An electron-transport simulation of a semiconductor recalculates its electric field every $\Delta t$. *Frozen* coupling holds the field between updates; *leapfrog* renews it midway through each velocity update. $N_c$ is particles per cell, $\omega_p$ the plasma frequency, $\nu$ a constant scattering rate.

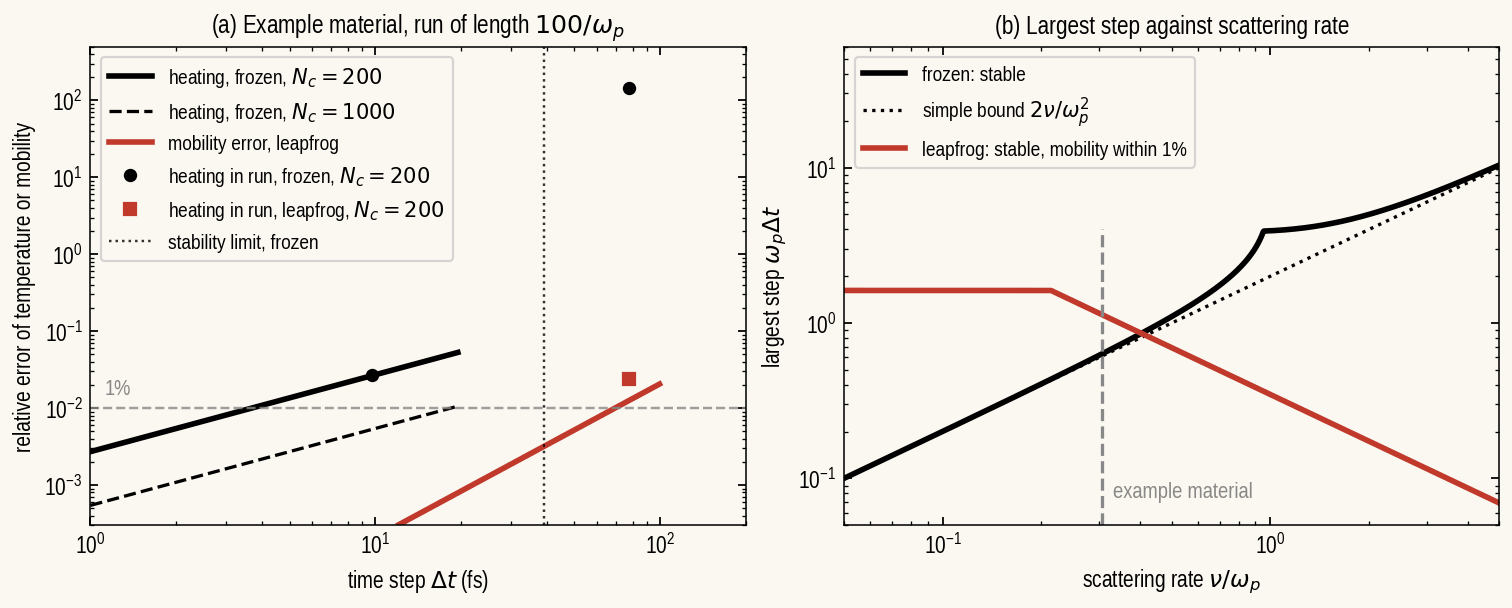

**1. Frozen coupling, $N_c=200$, at most 1% heating: which step?**

In (a), the solid black line meets 1% just below 4 fs. Stability would allow ten times more, so heating decides.

**2. You want 15 fs instead. How many particles?**

There the solid line reads about 4%. The dashed black line shows that five times the particles means one-fifth the heating, so you need about $4\times200=800$.

**3. Which leapfrog step would you test first?**

The red line's 1% crossing caps the step for mobility. Just beyond it, the red square, a single run, already shows over 2% heating. Start clearly left of the crossing, say at 50 fs, and check the temperature.

**4. Another material has $\nu=2\omega_p$. With question 1's $N_c$, tolerance and run length $100/\omega_p$, which coupling?**

In (b), black is far above red, but black guarantees only stability. Frozen heating still caps $\omega_p\Delta t$ near $0.016\ \mathrm{fs^{-1}}\times4\ \mathrm{fs}\approx0.06$. Red permits over twice that: try leapfrog, again checking temperature.